LIFETIME SCALING OF A COPPER LINE WHOSE ATOMS MOVE ALONG ITS TOP INTERFACE

A straight copper line carries a steady current under a cobalt cap. The copper atoms can migrate along the interface with the cap and nowhere else. This guide derives the time after which a void cuts the line, and how that time changes when the line is made smaller. It does so twice, by two different methods. At each "Predict" line, cover the text below it, write down your answer, and then read on.

1. THE MODEL AND ITS CONVENTIONS

Geometry. The line has width w, height h and length ℓ. The x axis points along the electron flow, and the electrons enter at the cathode end, x = 0. The mobile layer is the uppermost part of the copper, with thickness d. It is counted as part of the height h. The number of atoms per volume is n, both in this layer and in the copper below it.

Driving force. The current density in the copper is uniform with magnitude j, and the resistivity of the copper is ρ, so the electric field has magnitude ρj. The elementary charge is e > 0. The symbol Z* > 0 denotes the magnitude of the effective charge number of an interface atom. The force on such an atom is

F = e Z* ρ j,   (1)

and the model lets it point along the electron flow, toward +x. No gradient of mechanical stress opposes it.

Motion. D_i is the diffusivity of atoms in the interface layer, k is Boltzmann's constant and T is the temperature, which is uniform and constant.

Failure. No atoms enter the line at x = 0. A void starts there at time zero with zero length and spans the whole cross-section w × h. Its length is L. The line fails when L reaches the critical length

L_c = βw,   (2)

where β is a pure number that does not depend on the size of the line.

The claim has two parts. The edge of the void drifts with velocity

v = (d/h) D_i e Z* ρ j / (kT),   (3)

and the lifetime is

t_f = βw/v = β w h kT / (d D_i e Z* ρ j).   (4)

At fixed T, d, D_i, Z* and β, the lifetime therefore scales as wh/(ρj).

2. FIRST ROUTE: BALANCE OF ATOMS AT THE VOID EDGE

This route treats the interface layer as a continuum and follows the flux of atoms.

Step 1. The speed of an interface atom.

Let a force F give an atom the mean velocity u = MF, where M is its mobility. To find M, imagine independent movers in a closed layer, under a conservative force of the same size F. In thermal equilibrium their density c follows the Boltzmann law, c ∝ exp(Fx/kT).

Predict: what is the net flux in this closed layer, and what does that say about M?

The net flux is zero. The drift flux is cMF. The diffusion flux is −D_i dc/dx = −D_i cF/(kT). Their sum vanishes for

M = D_i/(kT).   (5)

This is the Einstein relation. In linear response the same mobility applies to the force (1). In the current-carrying line the density n is uniform, so there is no diffusion flux, and each interface atom drifts with mean velocity

u = D_i F/(kT).   (6)

Step 2. The number of atoms carried per time.

Predict: which area multiplies the flux density nu, the full cross-section wh or something smaller?

The moving atoms occupy a strip of width w and thickness d. The number crossing a plane of constant x per time is

n u w d.   (7)

This number is the same at every x inside the copper. As many atoms arrive in each inner slice as leave it, so the inner slices keep their density.

Step 3. The speed of the void edge.

Draw a fixed box from x = 0 to a plane x = X that lies in the copper beyond the void edge. The box contains n w h (X − L) atoms. As the void grows with velocity v = dL/dt, this number changes at the rate −n w h v.

Predict: what enters the box, and what leaves it?

Nothing enters at x = 0. The strip carries n u w d atoms per time out through x = X. Conservation of atoms gives

n w h v = n u w d, so v = (d/h) u.   (8)

The density n and the width w cancel. The ratio d/h remains because a thin strip has to carry away the copper of the full height. Inserting (6) and (1) gives equation (3).

Step 4. The time to failure.

The velocity v does not depend on L. The void therefore reaches L_c after

t_f = ∫ dL/v from 0 to βw = βw/v,

which is equation (4). The first derivation is complete.

3. SECOND ROUTE: HOPS AND THE SUM OF ATOMIC POSITIONS

This route uses neither the Einstein relation nor a balance at the void edge. It counts single hops and compares them with the total displacement that a void of critical length requires.

Step 1. The displacement that failure requires.

Let S be the sum of the x coordinates of all atoms in the line. Suppose that the copper lost at the cathode end is added at the far end, over the full cross-section, with the same density n. The cap covers the added part too. The copper that once filled 0 < x < ℓ then fills L < x < ℓ + L.

Predict: by how much has S grown?

The line contains n w h ℓ atoms, and its centre of mass has moved by L. Hence

ΔS = n w h ℓ L.   (9)

It does not matter which atom went where, since S depends on the occupied places alone.

Step 2. The hops.

An interface atom hops by a distance a, forward or backward along x. Without a force each direction has the rate Γ. Successive hops are independent. After a time t the mean square displacement is then 2Γa²t. In one dimension diffusion gives 2D_i t, so

D_i = Γa².   (10)

Now switch on the force. Let the top of the barrier lie halfway between two sites. The force lowers the forward barrier by Fa/2 and raises the backward barrier by the same amount. With

η = Fa/(2kT),   (11)

the rates become Γ exp(η) forward and Γ exp(−η) backward.

Predict: what is the mean velocity of one atom?

It is the hop length times the difference of the two rates:

aΓ [exp(η) − exp(−η)] = 2aΓ sinh η = (2D_i/a) sinh η.   (12)

Step 3. The growth of S.

The interface layer keeps the length ℓ while the copper shifts, so it contains n w d ℓ atoms throughout. Let all of them, including those at the two ends, have the mean velocity (12). Atoms also move vertically between the layer and the copper below it at the two ends, and such moves leave x unchanged. Thus

dS/dt = n w d ℓ (2D_i/a) sinh η.   (13)

Step 4. The time to failure.

Take the lifetime as the time at which the mean of S has grown by the amount (9) with L = βw.

Predict: which of n, ℓ, w and h survive in the quotient?

Dividing (9) by (13) gives

t_f = β w h a / (2 d D_i sinh η).   (14)

The density n and the length ℓ cancel. One factor w also cancels, but the critical length supplies another. The product wh is thus present before any approximation for small force has been made.

For η much smaller than 1, sinh η tends to η = Fa/(2kT). The hop length then cancels as well:

t_f = β w h kT/(d D_i F) = β w h kT/(d D_i e Z* ρ j).   (15)

This is equation (4) again, and βw/t_f is the drift velocity (3). The second derivation is complete.

4. WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• Atoms move along x in the top layer alone, with one diffusivity D_i and one effective charge number Z*.
• The layer and the copper below it have the same atomic density.
• The field, the temperature and the force are uniform and constant, and no stress gradient acts against the force.
• The void starts at time zero, spans the full cross-section and is fatal at L_c = βw.

The first route assumes in addition:

• The drift velocity is linear in the force, with the Einstein mobility of independent movers.
• Atoms that leave the region of the void edge are accepted farther along the line without any reaction on the flux. The place where they settle does not enter.

The second route assumes in addition:

• Atoms move by independent hops of one length a, over barriers halfway between the sites.
• The atoms removed at the cathode end settle at the far end, over the full cross-section, under a cap that continues there.
• The end rows have the same mean velocity as the rest of the layer.
• η is small. This is needed for the factor 1/(ρj), while the factor wh follows without it.

The linear law is thus a premise of the first route and a limit of the second.

5. FROM WIDTH AND HEIGHT TO FEATURE SIZE

Multiply both w and h by the same factor s. Keep ρ, j, T, d, D_i, Z* and β fixed.

Predict: how many factors of s appear in t_f, and where does each come from?

There are two. One comes from the critical length βw, because a narrower line is cut by a shorter void. The other comes from the height in v ∝ 1/h, because a lower line loses length faster for the same strip of moving atoms. Therefore

t_f(s) = s² t_f(1).   (16)

The interface thickness d is not scaled. If d shrank with the line, d/h would stay constant and one factor of s would be lost.

6. A WORKED MODEL LINE

Take a line with w = 30 nm and h = 60 nm at T = 380 K and j = 10⁶ A/cm². The remaining parameters are assumed, so the results belong to this model:

• resistivity ρ = 4 × 10⁻⁸ Ω m
• interface thickness d = 0.5 nm
• effective charge number Z* = 2
• critical ratio β = 1.5
• hop length a = 0.25 nm
• interface diffusivity under the cobalt cap D_i = 10⁻¹⁵ cm²/s

The force (1) is F = 1.28 × 10⁻¹⁶ N. Equation (3) gives the drift velocity v = 2.04 × 10⁻¹⁷ m/s. The critical void length is 45 nm, and the lifetime is t_f = 2.21 × 10⁹ s.

Is the limit of small η justified here? Equation (11) gives η = 3.05 × 10⁻⁶. Since sinh η = η(1 + η²/6 + …), the leading relative correction is η²/6 = 1.55 × 10⁻¹². For these parameters, equations (4) and (14) give the same lifetime to all figures printed.

Now shrink the line at fixed ρ and j:

s = 1: w = 30 nm, h = 60 nm, t_f = 2.21 × 10⁹ s
s = 3/4: w = 22.5 nm, h = 45 nm, t_f = 1.24 × 10⁹ s
s = 1/2: w = 15 nm, h = 30 nm, t_f = 5.53 × 10⁸ s

The lifetimes stand in the ratio 1 : 9/16 : 1/4.

What does the reduced interface diffusivity buy? Compare with a reference line of the original size that differs in one parameter, an assumed larger diffusivity D_ref = 10⁻¹⁴ cm²/s. Its lifetime is 2.21 × 10⁸ s.

Predict: how far can the cobalt-capped line shrink before its lifetime falls to that of the reference line?

Equation (4) contains 1/D_i, and equation (16) contains s². The two lifetimes are equal when s²/D_i = 1/D_ref, so

s = √(D_i/D_ref) = 0.316.   (17)

The permitted shrink follows the square root of the diffusivity ratio, because the lifetime falls as the square of the feature size.

The lifetime of the shrinking cobalt-capped line is compared with that of the reference line, which keeps its original size. Both axes are logarithmic, and T = 380 K, j = 10⁶ A/cm² and the other parameters of the model line are held fixed. The capped line follows a straight line of slope 2 and meets the reference lifetime at s = 0.316, where its width is 9.49 nm; at every larger s it outlives the reference line.

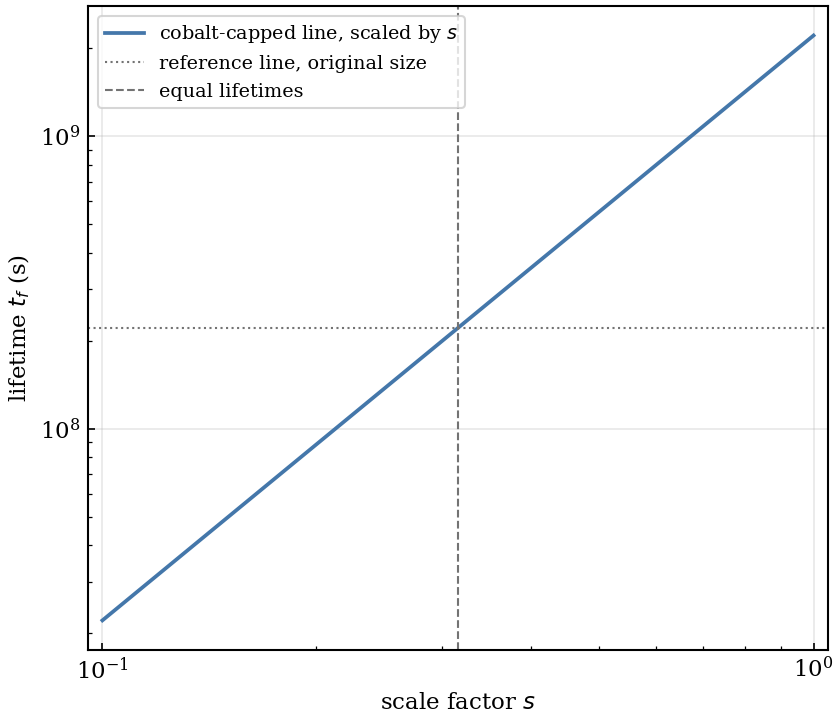

7. FROM ONE LINE TO A POPULATION

Suppose that β differs from line to line, with a distribution that does not depend on line size, while all other quantities are equal within a population. Write t_f = Aβ with

A = w h kT/(d D_i e Z* ρ j).

The fraction of lines that have failed by time t is the fraction with β ≤ t/A. If β_q is the value below which a fraction q of the lines lies, the time by which that fraction has failed is

t_q = A β_q.   (18)

Predict: does shrinking the line change the spread of ln t_f?

It does not. Since ln t_f = ln A + ln β, a change of size shifts every value of ln t_f by the same amount. The median and every other quantile scale as wh/(ρj), and the standard deviation of ln t_f stays that of ln β.

8. PROBLEMS WITH ANSWERS

Problem 1. Both w and h are multiplied by s, but the total current I is kept fixed instead of j. How does t_f scale at fixed ρ?

Answer. With j = I/(wh), equation (4) gives t_f ∝ (wh)²/(ρI). The lifetime scales as s⁴.

Problem 2. Both dimensions are halved at fixed j, and the resistivity rises by a factor 3/2. What happens to t_f?

Answer. The factor wh contributes 1/4, and 1/ρ contributes 2/3. The lifetime falls to 1/6 of its former value.

Problem 3. The critical void length is a fixed length b, set by the contact above the line and independent of w. How does t_f scale with feature size at fixed ρ and j?

Answer. Now t_f = b/v ∝ h/(ρj). The width drops out, and the lifetime scales as the first power of s. The square in equation (16) thus rests on the premise L_c = βw.